# Fractional electron number from pure states of separated replicas

## Statement

Let $E(M)$ be the ground-state energy of $M$ electrons in the field of a fixed set of nuclei, called a site. Let $N\ge 0$, $q\ge 2$ and $1\le p\le q-1$ be integers, and let $n_N$ and $n_{N+1}$ be ground-state densities of the site with $N$ and $N+1$ electrons. Under premises 1 to 5 below:

**(a)** The array of $q$ infinitely separated copies of the site, holding $qN+p$ electrons, has a pure ground state whose density on every site is

$$\bar n=\Big(1-\frac pq\Big)n_N+\frac pq\,n_{N+1}. \tag{1}$$

**(b)** The energy functional $E_v$ of one site, where $v$ denotes the field of its nuclei, satisfies

$$E_v[\bar n]=\Big(1-\frac pq\Big)E(N)+\frac pq\,E(N+1). \tag{2}$$

**(c)** This value is the minimum of $E_v[m]$ over the densities $m$ that integrate to $N+p/q$. It is therefore the ground-state energy $E_v(N+p/q)$ at fractional electron number.

## Premises and conventions

The nuclei are fixed, the Hamiltonian is the nonrelativistic Coulomb Hamiltonian, and repulsion between nuclei is included in all energies. The field of the whole array is denoted $V$, its Hamiltonian $H_V$, and the shortest distance between sites $R$. Equalities for the array refer to the limit $R\to\infty$ at fixed $q$. In that limit, products of functions centred on different sites vanish, and functional values converge to those of the limiting densities.

1. **Convexity.** $E(M+1)-E(M)\ge E(M)-E(M-1)$ for all integers $M\ge1$. Bound ground states exist for $N$ and $N+1$ electrons.
2. **Separation.** The ground-state energy of the array is the minimum of $\sum_k E(M_k)$ over all distributions of its electrons, $M_k$ being the integer number on site $k$.
3. **Exactness at integer number.** For a density $n$ of an integer number of electrons, $E_V[n]$ is the minimum of $\langle\Psi|H_V|\Psi\rangle$ over the normalised antisymmetric wave functions $\Psi$ with density $n$.
4. **Size consistency.** If $n=\sum_k n_k$ with $n_k$ located on site $k$, then $E_V[n]=\sum_k E_{v_k}[n_k]$, where $v_k$ is the field of site $k$. This holds also when the parts $n_k$ integrate to fractions.
5. **Translation invariance.** Shifting the nuclei and the density together leaves the energy of a site unchanged.

In (c), the densities $m$ are those for which $q$ separated copies together form the density of a wave function of $qN+p$ electrons.

## Proof

### Step 1: the ground-state energy of the array

Put $\Delta=E(N+1)-E(N)$. For $M>N$,

$$E(M)-E(N)=\sum_{j=N}^{M-1}\big[E(j+1)-E(j)\big]\ge (M-N)\Delta,$$

because by convexity each increment with $j\ge N$ is at least $\Delta$. For $M<N$, the increments from $M$ up to $N$ are at most $\Delta$, so $E(N)-E(M)\le (N-M)\Delta$. Both cases, and the trivial case $M=N$, give

$$E(M)\ge E(N)+(M-N)\Delta. \tag{3}$$

Now sum (3) over the sites, using $\sum_k M_k=qN+p$:

$$\sum_{k=1}^q E(M_k)\ge qE(N)+p\Delta=(q-p)E(N)+pE(N+1).$$

Equality is reached when $p$ sites hold $N+1$ electrons and $q-p$ sites hold $N$. Premise 2 then gives the ground-state energy

$$E_{\rm tot}=(q-p)E(N)+pE(N+1). \tag{4}$$

### Step 2: the degenerate states

Choose one ground state of the site for $N$ electrons and one for $N+1$, with densities $n_N$ and $n_{N+1}$, and use their translated copies on all sites. For each set $S$ of $p$ sites, let $\Phi_S$ be the normalised antisymmetrised product in which the sites in $S$ hold $N+1$ electrons and the others hold $N$. There are $\binom qp$ such states.

Two different sets $S$ and $S'$ have the same size, so some site belongs to $S$ but not to $S'$, and its electron number differs in the two states. In every term of a matrix element between $\Phi_S$ and $\Phi_{S'}$, at least one electron is therefore assigned to different sites on the left and on the right. The integrand contains a product of functions on distant sites. The operators involved are multiplicative or differential, so they do not move a function from one site to another. Hence, for $S\ne S'$,

$$\langle\Phi_S|\Phi_{S'}\rangle=0,\qquad \langle\Phi_S|H_V|\Phi_{S'}\rangle=0,\qquad \langle\Phi_S|\hat n(\mathbf r)|\Phi_{S'}\rangle=0, \tag{5}$$

where $\hat n(\mathbf r)$ is the density operator.

For $S=S'$, exchange terms between sites vanish for the same reason. What remains is the sum of the site energies and the Coulomb interactions between charges on different sites. The latter fall off at least as fast as $1/R$ and vanish in the limit. Thus $\langle\Phi_S|H_V|\Phi_S\rangle=E_{\rm tot}$, and by (5) every normalised combination of the $\Phi_S$ has the energy $E_{\rm tot}$ too.

### Step 3: the density of the symmetric combination

Take

$$\Psi=\binom qp^{-1/2}\sum_S\Phi_S. \tag{6}$$

By (5), its density is the plain average of the densities of the $\Phi_S$. On a given site, $\Phi_S$ has density $n_{N+1}$ if the site belongs to $S$, and $n_N$ otherwise. A set containing the given site is completed by choosing $p-1$ of the other $q-1$ sites, so the fraction of sets containing it is

$$\binom{q-1}{p-1}\Big/\binom qp=\frac{(q-1)!}{(p-1)!\,(q-p)!}\cdot\frac{p!\,(q-p)!}{q!}=\frac pq. \tag{7}$$

The site density is therefore $(1-p/q)n_N+(p/q)n_{N+1}$. This is (1), and it is the same on each site up to translation. Part (a) is proved: $\Psi$ is a single wave function with an integer total number of electrons, and no ensemble has been introduced.

### Step 4: the functional at this density

Let $n_\Psi$ be the density of $\Psi$ on the whole array. Premise 3 bounds its energy from both sides:

$$E_{\rm tot}\le E_V[n_\Psi]\le\langle\Psi|H_V|\Psi\rangle=E_{\rm tot}.$$

The first inequality is the variational principle for wave functions. The second holds because $\Psi$ is one of the wave functions admitted in the minimum. Hence $E_V[n_\Psi]=E_{\rm tot}$.

Size consistency splits the left side into $q$ site energies, and translation invariance makes them equal:

$$q\,E_v[\bar n]=(q-p)E(N)+pE(N+1). \tag{8}$$

Division by $q$ gives (2), which proves part (b).

### Step 5: minimality

Let $m$ be an admitted density with $N+p/q$ electrons. Place one copy on each site. The total density has $qN+p$ electrons, so premise 3 and the variational principle bound its energy from below by $E_{\rm tot}$. Premises 4 and 5 turn this into

$$q\,E_v[m]\ge E_{\rm tot}=q\,E_v[\bar n].$$

Thus $E_v[m]\ge E_v[\bar n]$. Since $\bar n$ is itself admitted, through $\Psi$, the minimum is attained, and part (c) follows. $\square$

## Consequence for the gap

Assume in addition that $E_v(N+\omega)$ is continuous in $\omega$ on $[0,1]$. The fractions $p/q$ are dense in this interval, so (2) extends to

$$E_v(N+\omega)=(1-\omega)E(N)+\omega E(N+1),\qquad 0\le\omega\le1. \tag{9}$$

For $N\ge1$, let the premises and the continuity hold on the interval from $N-1$ to $N$ as well. With the ionisation energy $I=E(N-1)-E(N)$ and the electron affinity $A=E(N)-E(N+1)$, the slope of the energy is $-I$ just below $N$ and $-A$ just above. The derivative jumps at the integer by

$$(-A)-(-I)=I-A=E(N-1)+E(N+1)-2E(N),$$

which is the fundamental gap. By convexity it is not negative.

How does the gap show in the energy as the electron number passes through an integer? The figure plots $[E_v(N+x)-E(N)]/I$ for $-1\le x\le1$ and $I>0$, with the affinity fixed at $A=0$, $I/2$ or $I$. The three lines coincide below $N$ and separate above it: the kink at $x=0$ is sharpest for $A=0$, where the gap is $I$, and disappears for $A=I$, where the gap is zero.

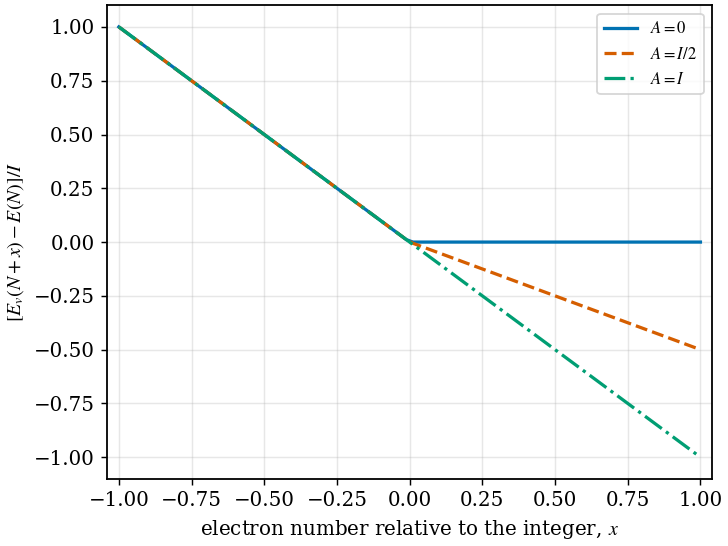

## Numerical illustration: three distant protons with one electron

Here the site is one proton, with $q=3$, $N=0$ and $p=1$. A bare proton has $E(0)=0$ and $n_0=0$. In Hartree atomic units, the hydrogen ground state has $E(1)=-\tfrac12$ and $n_1(r)=e^{-2r}/\pi$. The single electron can be placed on any of the three protons, with the same energy each time, so convexity is not needed in this case.

The symmetric combination is $\Psi=(\phi_1+\phi_2+\phi_3)/\sqrt3$, where $\phi_k$ is the hydrogen 1s orbital on proton $k$. By (1), each proton carries 0.333 electron, with density

$$\bar n(r)=\frac{e^{-2r}}{3\pi}.$$

At the proton this density is 0.716 Å⁻³. Equation (2) gives

$$E_v(\tfrac13)=\tfrac23\cdot0+\tfrac13\cdot\big(-\tfrac12\big)=-\tfrac16 ,$$

that is, −4.54 eV per proton and −13.6 eV for the three together. The total equals the energy of one hydrogen atom and two bare protons.

The site energy can also be computed from the density itself. The array holds one electron, so there is no electron-electron energy. For one electron of fixed spin, a wave function with density $n$ has the form $\sqrt n\,e^{i\theta}$ with a real phase $\theta$, and its kinetic energy is

$$\frac12\int|\nabla\sqrt n|^2\,d^3r+\frac12\int n|\nabla\theta|^2\,d^3r .$$

The minimum is reached at constant $\theta$ and equals $\int|\nabla n|^2/(8n)\,d^3r$. On one site $|\nabla\bar n|=2\bar n$, so

$$\int\frac{|\nabla\bar n|^2}{8\bar n}\,d^3r=\frac12\int\bar n\,d^3r=\frac16,\qquad
-\int\frac{\bar n}{r}\,d^3r=-\frac43\int_0^\infty r\,e^{-2r}\,dr=-\frac13 .$$

Attraction to the other two protons vanishes in the limit of infinite separation.

| Contribution | Per proton (eV) | Three protons (eV) |
|---|---|---|
| Kinetic energy | 4.54 | 13.6 |
| Attraction to the proton | −9.07 | −27.2 |
| Sum | −4.54 | −13.6 |

The sum per proton is $\tfrac16-\tfrac13=-\tfrac16$, the value given by (2) for one third of an electron.